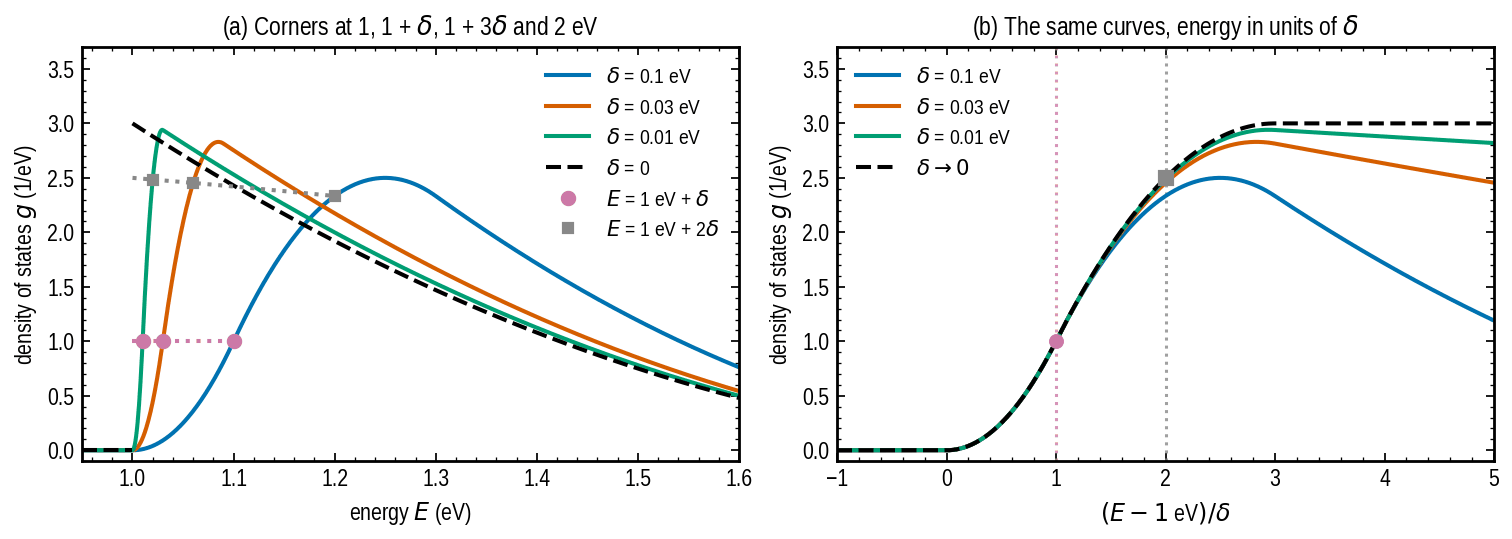

**Claim:** "Once three corner energies of a tetrahedron are nearly equal, their small splitting no longer matters: the density of states at the cluster is that of the degenerate tetrahedron, $3\ \mathrm{eV^{-1}}$."

Follow the pink circles in (a) from right to left. The splitting $\delta$ shrinks tenfold and the circles close in on 1 eV, yet their height never moves towards the top of the dashed curve. The grey squares approach a different height again. At the cluster, the limit depends on how $E$ gets there.

The intermediate values survive for a geometric reason. This is a single model tetrahedron with linearly interpolated energy, and $g$ measures the area of its cut at constant energy $E$. For small $\delta$ that cut lies almost flat against the face joining the three close corners, covering only the part of the face with energy below $E$. A cut covering the whole face gives the plateau in (b), so

$$g \simeq 3\ \mathrm{eV^{-1}} \times \text{covered fraction of the face}.$$

Take $E = 1\ \mathrm{eV} + 2\delta$. The face has corner energies of 0, $\delta$ and $3\delta$ above 1 eV. Only a small triangle at its highest corner remains uncovered, reaching $1/3$ of the way along one edge and $1/2$ along the other. Its area fraction is $1/6$, so $g \to 3 \times 5/6 = 2.5\ \mathrm{eV^{-1}}$, where the grey square sits in (b). The pink height, divided by the plateau, gives the covered fraction one $\delta$ above the lowest corner.

Shrinking $\delta$ rescales all energy differences on the face together, leaving these fractions unchanged.

The claim does hold at any fixed energy above 1 eV, where the solid curves in (a) settle onto the dashed one. It also holds for state counts: the rise is $3\delta$ wide and $g$ never exceeds $3\ \mathrm{eV^{-1}}$, so it contains at most a fraction $9\delta/(1\ \mathrm{eV})$ of the tetrahedron's states. That vanishes with $\delta$; the ambiguity in $g$ at the cluster does not.